# Schottky emission into a low-mobility dielectric

An electron leaving a metal for a dielectric must first cross the interface barrier and then move away from it. This guide derives the steady current when both steps resist the flow. Pause at each **Predict** prompt and commit to an answer before reading on.

## Premises and conventions

The metal fills $x<0$ and the dielectric fills $x>0$. Here $q>0$ is the elementary charge, $J$ is the magnitude of the current density, and $\Gamma=J/q$ is the electron flux towards $+x$. Energies are measured from the metal Fermi level.

1. The applied field has uniform magnitude $F$ and pushes electrons towards $+x$. The charge of the injected electrons is left out of the field.
2. The metal is a perfect conductor, and the image force acts through a permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
3. The conduction band is parabolic with effective mass $m$, and its electrons follow Boltzmann statistics at temperature $T$.
4. For $x\ge x_m$, where $x_m$ is the position of the barrier maximum, electrons obey the drift-diffusion law with constant mobility $\mu$ and the Einstein relation $D=\mu kT/q$.
5. The flow is steady, with no net trapping or generation. The dielectric is treated as semi-infinite, with a bounded electron density $n$.
6. At $x_m$, the metal supplies the forward flux of an equilibrium population. The returning flux is that of a Maxwellian population with the actual density $n_m=n(x_m)$.

## Step 1: locate the barrier maximum

An electron at $x$ is attracted by its image at $-x$ with force $q^2/[4\pi\varepsilon(2x)^2]$. Integrating this force from $x$ to infinity gives an image energy $-q^2/(16\pi\varepsilon x)$. With a zero-field barrier $\phi$, the potential energy is

$$U(x)=\phi-\frac{q^2}{16\pi\varepsilon x}-qFx .$$

Setting $U'(x)=0$ gives

$$\frac{q^2}{16\pi\varepsilon x_m^2}=qF,\qquad x_m=\sqrt{\frac{q}{16\pi\varepsilon F}} .$$

The second derivative of $U$ is negative for $x>0$, so this is a maximum. The image and field terms are equal in size there, and therefore

$$U_m=\phi-2qFx_m=\phi-\beta_S\sqrt F,\qquad \beta_S=\sqrt{\frac{q^3}{4\pi\varepsilon}} .$$

In this convention $\beta_S\sqrt F$ is an energy.

## Step 2: write the emission flux

Counting two spin states per cell $h^3$ of phase space gives the effective density of states

$$N_c=\frac{2}{h^3}\int e^{-p^2/(2mkT)}\,d^3p
=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.$$

In equilibrium with the metal, the density at the maximum would be

$$n_0=N_c e^{-U_m/kT}.$$

A Maxwellian population of density $n$ crosses a plane in one direction at the rate

$$n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/(2kT)}dv=nv_R,
\qquad v_R=\sqrt{\frac{kT}{2\pi m}} .$$

The net flux is the forward flux minus the returning flux:

$$\Gamma=v_R(n_0-n_m). \tag{1}$$

**Predict.** To close the problem, we need another relation between $\Gamma$ and $n_m$. Can we set $\Gamma=\mu F n_m$?

**Answer.** Look at the force at $x_m$. Since $U'(x_m)=0$, the drift term vanishes there and diffusion carries the whole flux. The relation must come from the entire region beyond the maximum.

## Step 3: solve the transport beyond the maximum

The drift-diffusion law is

$$\Gamma=-D\frac{dn}{dx}-\frac{\mu}{q}n\frac{dU}{dx}.$$

The Einstein relation turns $\mu/q$ into $D/(kT)$, so the two terms combine:

$$\Gamma=-D e^{-U/kT}\frac{d}{dx}\left(n e^{U/kT}\right).$$

Multiply by $e^{U/kT}$ and integrate from $x_m$ to infinity. Steady flow without trapping makes $\Gamma$ constant. At the far end $U\to-\infty$ while $n$ stays bounded, so $ne^{U/kT}\to0$. This leaves

$$\Gamma\int_{x_m}^{\infty}e^{(U-U_m)/kT}dx=Dn_m. \tag{2}$$

Now set $s=x/x_m$ and define

$$b=\frac{\beta_S\sqrt F}{kT}=\frac{2qFx_m}{kT}.$$

Because the image and field terms are equal at $x_m$,

$$\frac{U_m-U}{kT}=\frac b2\left(s+\frac1s-2\right).$$

Also, $D/x_m=\mu kT/(qx_m)=2\mu F/b$. Equation (2) becomes

$$\Gamma=v_Dn_m,\qquad v_D=\frac{\mu F}{g(b)}, \tag{3}$$

with

$$g(b)=\frac b2\int_1^\infty
\exp\left[-\frac b2\left(s+\frac1s-2\right)\right]ds .$$

## Step 4: evaluate the image-force factor

**Predict.** Is $g$ larger or smaller than one? Compare the curved barrier top with a straight slope before doing the integral.

**Answer.** Write

$$s+\frac1s-2=(s-1)-\left(1-\frac1s\right).$$

For $s>1$, the last bracket lies between zero and one. The integrand therefore lies between $e^{-b(s-1)/2}$ and $e^{b/2}e^{-b(s-1)/2}$. Integrating these bounds gives

$$1<g(b)<e^{b/2}\qquad(b>0).$$

Thus $g\to1$ as $b\to0$. For nonzero $b$, the flat top makes removal from the maximum slower than $\mu F$.

The integral has a closed form. Put $s=e^t$, so that $ds=e^tdt$ and $s+1/s=2\cosh t$:

$$g=\frac b2e^b\int_0^\infty e^{-b\cosh t}(\cosh t+\sinh t)\,dt.$$

The $\cosh t$ part is the integral representation of the modified Bessel function $K_1(b)$. The $\sinh t$ part integrates to $e^{-b}/b$. Hence

$$g(b)=\frac12+\frac b2e^bK_1(b). \tag{4}$$

## Step 5: match the two fluxes

Equation (3) gives $n_m=\Gamma/v_D$. Substitution into (1) yields

$$\Gamma\left(1+\frac{v_R}{v_D}\right)=v_Rn_0 .$$

Multiplying by $q$ and inserting $n_0$ and $v_D$ gives the result:

$$\boxed{J=\frac{qN_cv_R}{1+g(b)\,v_R/(\mu F)}
\exp\left(-\frac{\phi-\beta_S\sqrt F}{kT}\right)}$$

**Predict.** Which velocity remains in the prefactor when the mobility is low?

**Answer.** There are two limits.

- **Emission limit**, $\mu F\gg g v_R$: the prefactor tends to $qN_cv_R=4\pi qm(kT)^2/h^3$. This is the Schottky emission law.
- **Transport limit**, $\mu F\ll g v_R$: $v_R$ cancels, and

$$J\simeq \frac{qN_c\mu F}{g(b)}
\exp\left(-\frac{\phi-\beta_S\sqrt F}{kT}\right). \tag{5}$$

When $b\to0$, the prefactor in (5) reduces to $qN_c\mu F$. At finite $b$, the factor $1/g$ belongs to the same image-force barrier that produces $\beta_S\sqrt F$.

In the transport limit, (1) and (3) give $n_m/n_0=1/(1+v_D/v_R)\to1$. The maximum is then nearly in equilibrium with the metal: most emitted electrons return, and slow removal sets the net current.

## Step 6: see what a Schottky plot would report

Suppose $\ln J$ is plotted against $\sqrt F$ at fixed temperature. In the emission limit the slope is $\beta_S/kT$.

**Predict.** Does the transport limit make the slope steeper or shallower?

**Answer.** At fixed $T$, $F\propto b^2$, so (5) gives $J\propto b^2e^b/g(b)$. The slope is

$$\frac{d\ln J}{d\sqrt F}=\frac{\beta_S}{kT}\,\sigma,\qquad
\sigma=1+\frac2b-\frac{g'(b)}{g(b)} .$$

The ratio $g/b$ is half the integral in the definition of $g$. Its integrand falls as $b$ rises for every $s>1$, so $g/b$ decreases and $g'/g<1/b$. Therefore $\sigma>1+1/b$, and the slope is steeper.

Reading this slope as pure Schottky emission assigns $\sigma\beta_S$ to the lowering coefficient. Since $\beta_S\propto\varepsilon_r^{-1/2}$, the inferred permittivity is

$$\varepsilon_{\rm app}=\frac{\varepsilon_r}{\sigma^2}<\varepsilon_r .$$

For its evaluation, the identities $d(bK_1)/db=-bK_0$ and (4) give

$$g'(b)=\frac b2e^b\,[K_1(b)-K_0(b)] .$$

## Numerical illustration: a model TaN/SiCN contact

Consider electron injection from TaN into SiCN at 400 K and a field of 10⁶ V/cm. The following parameters are assumed, so the results belong to this model contact:

- zero-field barrier $\phi$ = 1.2 eV;
- image-force relative permittivity $\varepsilon_r$ = 4;
- effective mass $m$ = 1 free-electron mass;
- mobility $\mu$ = 0.001 cm²/(V s).

**Barrier.** The maximum lies at $x_m$ = 0.949 nm. The lowering is $\beta_S\sqrt F$ = 0.190 eV, which gives $b$ = 5.50 and $g$ = 2.07.

**Velocities.** The emission velocity is $v_R$ = 3.11 × 10⁶ cm/s, while $\mu F$ = 1000 cm/s. Their comparison in the denominator is $g v_R/(\mu F)$ = 6420.

**Predict.** Which limit applies?

**Answer.** The last ratio is much larger than one, so the contact is in the transport limit. With $N_c$ = 3.86 × 10¹⁹ cm⁻³, the full boxed formula gives

$J$ = 5.60 × 10⁻¹⁰ A/cm².

The limiting formula (5) exceeds this value by 0.016 percent. The emission-limited formula would give 3.59 × 10⁻⁶ A/cm² for the same barrier.

The full current rises in proportion to the mobility at first and then levels off at the emission limit. The plot shows $J$ against $\mu$ at 400 K and 10⁶ V/cm, with $\phi$ = 1.2 eV, $\varepsilon_r$ = 4 and $m$ = 1 free-electron mass held fixed. The two limiting formulas cross at $\mu$ = 6.42 cm²/(V s), where the full current is half of either one.

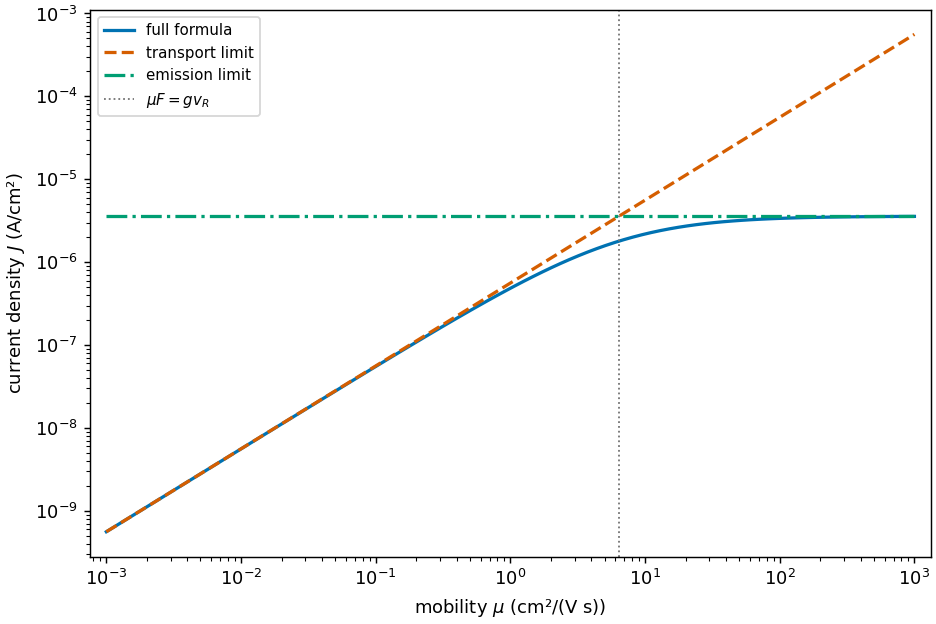

**Slope.** At this field $\sigma$ = 1.30. A Schottky reading of the local slope would therefore return an apparent permittivity of 2.36, instead of the model's input value of 4.